**Problem.** Two lossless ladders of equal order $n$ and equal crossover $\omega_c$, each terminated in a resistance $R$, are joined in parallel at a common port. One is a low-pass and the other a high-pass singly terminated Butterworth filter. Show that the common port presents the resistance $R$ at every frequency. Find the elements for $n=3$, and evaluate them for a diplexer on glass that separates the bands below and above 1.7 GHz.

## Premises and conventions

Phasors are peak amplitudes with time factor $e^{j\omega t}$. The normalised complex frequency is $p=s/\omega_c$. On the imaginary axis $p=jx$ with $x=\omega/\omega_c$. Admittances are normalised as $y=RY$.

1. The ladders consist of finitely many ideal, lossless, lumped inductors and capacitors. Their input admittances $y_L(p)$ and $y_H(p)$ are therefore rational functions with real coefficients. Since the terminated ladders are passive, these functions are positive real and have no poles in $\operatorname{Re}p>0$.
2. "Singly terminated Butterworth" means that the ratio of load voltage $V_2$ to common-port voltage $V$ satisfies
$$\left|\frac{V_2}{V}\right|^2_L=\frac{1}{1+x^{2n}},\qquad \left|\frac{V_2}{V}\right|^2_H=\frac{x^{2n}}{1+x^{2n}} .$$
3. Both ladders are minimum-susceptance at the common port: $y_L$ and $y_H$ have no poles on the imaginary axis, with $p=0$ and $p=\infty$ included.

## Step 1: the input conductances

Let $G=\operatorname{Re}Y$ be the input conductance of one ladder. The average power entering it is $\tfrac12|V|^2G$. The ladder is lossless, so this power equals the load power $\tfrac12|V_2|^2/R$. Hence

$$RG=\left|\frac{V_2}{V}\right|^2 .$$

Premise 2 then gives

$$\operatorname{Re}y_L(jx)=\frac{1}{1+x^{2n}},\qquad \operatorname{Re}y_H(jx)=\frac{x^{2n}}{1+x^{2n}},$$

and the sum is

$$\operatorname{Re}\,[y_L(jx)+y_H(jx)]=1 .$$

This settles the conductance. The susceptance needs premise 3: a capacitor across the port, for example, would add a susceptance and leave the conductance unchanged. Such a capacitor contributes a pole at $p=\infty$, which premise 3 excludes.

## Step 2: the susceptances cancel

Define

$$D(p)=y_L(p)+y_H(p)-1 .$$

**$D$ is odd.** The coefficients of $D$ are real, so $D(-jx)=D(jx)^*$. By Step 1,

$$D(jx)+D(-jx)=2\operatorname{Re}D(jx)=0 .$$

The rational function $D(p)+D(-p)$ thus vanishes at infinitely many points. It is therefore identically zero, and $D(-p)=-D(p)$ for all $p$.

**$D$ has no poles.** Premises 1 and 3 exclude poles in $\operatorname{Re}p\ge0$ and at infinity. A pole at $p_0$ with $\operatorname{Re}p_0<0$ would, by oddness, require a pole at $-p_0$ in the right half-plane, which is excluded too.

A rational function without poles in the extended plane is a constant, and an odd constant is zero. Therefore $D=0$, and

$$\boxed{\,Y_L(s)+Y_H(s)=\frac1R\quad\text{for all } s\,}$$

On the imaginary axis this means that the two input susceptances are equal and opposite at each frequency.

## Step 3: the third-order low-pass ladder

**Denominator.** For $n=3$, $x^2=-p^2$ turns $1+x^6$ into $1-p^6$, which factorises as

$$1-p^6=B(p)B(-p),\qquad B(p)=(1+p)(1+p+p^2)=1+2p+2p^2+p^3 .$$

The zeros of $B$ are simple and lie in $\operatorname{Re}p<0$. The conductance of Step 1, continued from the axis to all $p$, reads

$$y_L(p)+y_L(-p)=\frac{2}{B(p)B(-p)} .$$

In the left half-plane $y_L(-p)$ has no poles, so the poles of $y_L$ there are the zeros of $B$. Hence $y_L=N/B$ with a polynomial $N$.

**Degree of the numerator.** Since $y_L$ has no pole at infinity, $y_L(\infty)$ is finite, and it is real because the coefficients are real. It equals the limit of $\operatorname{Re}y_L(jx)$ for $x\to\infty$, which is zero. So $N$ has degree at most 2:

$$N(p)=a_0+a_1p+a_2p^2 .$$

**Coefficients.** Multiplying the continued conductance relation by $B(p)B(-p)$ gives $N(p)B(-p)+N(-p)B(p)=2$. The even part of $N(p)B(-p)$ is therefore 1:

$$(a_0+a_2p^2)(1+2p^2)-a_1p\,(2p+p^3)=1 .$$

Comparison of powers yields

- $p^0$: $a_0=1$
- $p^2$: $2a_0-2a_1+a_2=0$
- $p^4$: $2a_2-a_1=0$

The last equation gives $a_1=2a_2$. The second then becomes $2-3a_2=0$, so $a_2=\tfrac23$ and $a_1=\tfrac43$. Thus

$$y_L(p)=\frac{1+\frac43p+\frac23p^2}{1+2p+2p^2+p^3} .$$

**Elements.** Division of the input impedance $1/y_L=B/N$ proceeds in two steps:

$$B=\tfrac32p\,N+\left(1+\tfrac12p\right),\qquad N=\tfrac43p\left(1+\tfrac12p\right)+1 .$$

Consequently

$$\frac1{y_L}=\frac32p+\cfrac{1}{\frac43p+\cfrac{1}{\frac12p+1}} .$$

From the common port to the load, this is a series inductor $g_1=\tfrac32$, a shunt capacitor $g_2=\tfrac43$, a series inductor $g_3=\tfrac12$ and the unit load.

## Step 4: the high-pass ladder and a direct check

Replace $p$ by $1/p$. A series impedance $gp$ becomes $g/p$, which is a capacitor of normalised value $1/g$. A shunt admittance $gp$ becomes $g/p$, which is an inductor of normalised value $1/g$. The new ladder has $y_H(p)=y_L(1/p)$.

Its conductance is $\operatorname{Re}y_L(-j/x)=1/(1+x^{-6})=x^6/(1+x^6)$, as required. By the power balance of Step 1, its voltage ratio is the high-pass one of premise 2.

Its finite nonzero poles are the reciprocals of the zeros of $B$, and these also have negative real parts. At the two remaining points, $y_H(0)=y_L(\infty)=0$ and $y_H(\infty)=y_L(0)=1$ are finite. Premise 3 is satisfied.

Since $p^3B(1/p)=B(p)$,

$$y_H(p)=\frac{p^3N(1/p)}{B(p)}=\frac{\frac23p+\frac43p^2+p^3}{B(p)},$$

and addition gives

$$y_L+y_H=\frac{1+2p+2p^2+p^3}{B(p)}=1,$$

in agreement with Step 2.

The two susceptances mirror each other about zero at every frequency, so they cancel at the common port. The plot shows the real and imaginary parts of $y_L(jx)$ and $y_H(jx)$ for $n=3$. The conductances cross at $x=1$, where each equals 1/2, and what one ladder loses the other gains.

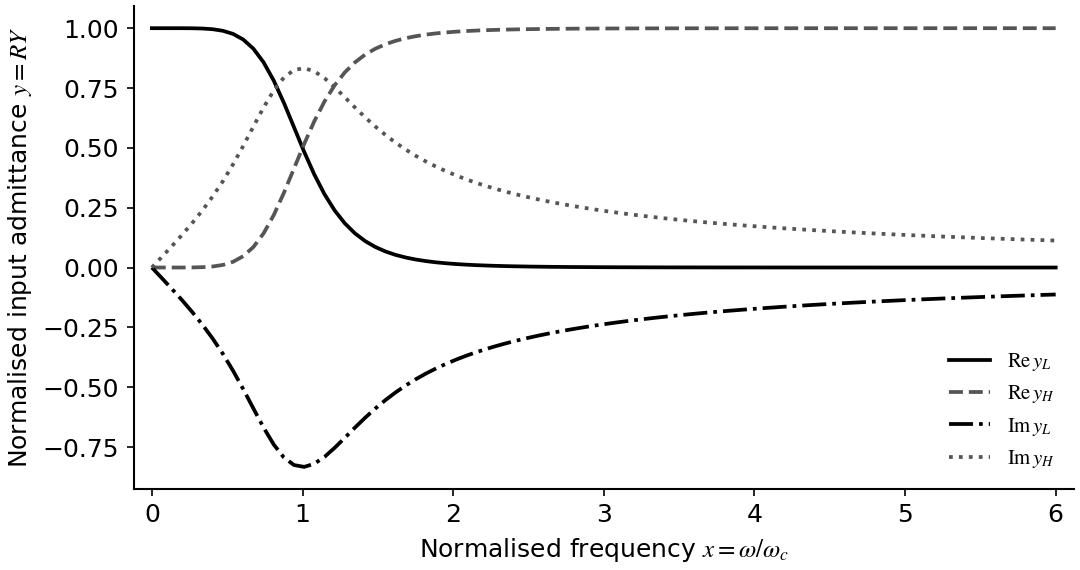

## Step 5: division of the source power

Let a source of open-circuit voltage $V_s$ and internal resistance $R$ drive the common port. The port presents $R$, so $V=V_s/2$ at every frequency, and the port accepts the available power $P_a=|V_s|^2/(8R)$. Each ladder receives $\tfrac12|V|^2G=P_a\,RG$ and passes it to its load:

$$\frac{P_L}{P_a}=\frac1{1+x^{2n}},\qquad \frac{P_H}{P_a}=\frac{x^{2n}}{1+x^{2n}} .$$

The fractions add to 1. At $x=1$ each load receives one half of the available power.

## Step 6: numerical illustration

The diplexer on glass is modelled by the ideal elements of premise 1. The given data are $R=$ 50 Ω and a crossover of 1.7 GHz, so $\omega_c=2\pi f_c$. Undoing the normalisation multiplies inductances by $R/\omega_c$ and capacitances by $1/(R\omega_c)$.

| Position from common port | Low-pass | Value | High-pass | Value |
|---|---|---|---|---|
| First, series | $\dfrac{3R}{2\omega_c}$ | 7.02 nH | $\dfrac{2}{3R\omega_c}$ | 1.25 pF |
| Second, shunt | $\dfrac{4}{3R\omega_c}$ | 2.50 pF | $\dfrac{3R}{4\omega_c}$ | 3.51 nH |
| Third, series | $\dfrac{R}{2\omega_c}$ | 2.34 nH | $\dfrac{2}{R\omega_c}$ | 3.74 pF |

At a test frequency of 2.4 GHz, $x=$ 1.41. The input admittances calculated from the six elements and the two loads are

- low-pass: $\operatorname{Re}y_L=$ 0.112, $\operatorname{Im}y_L=$ −0.630
- high-pass: $\operatorname{Re}y_H=$ 0.888, $\operatorname{Im}y_H=$ 0.630

The real parts add to 1 and the imaginary parts cancel, so the common port presents 50 Ω. Relative to the available power, the low-pass load receives -9.50 dB and the high-pass load -0.52 dB. At the crossover of 1.7 GHz both loads receive -3.01 dB.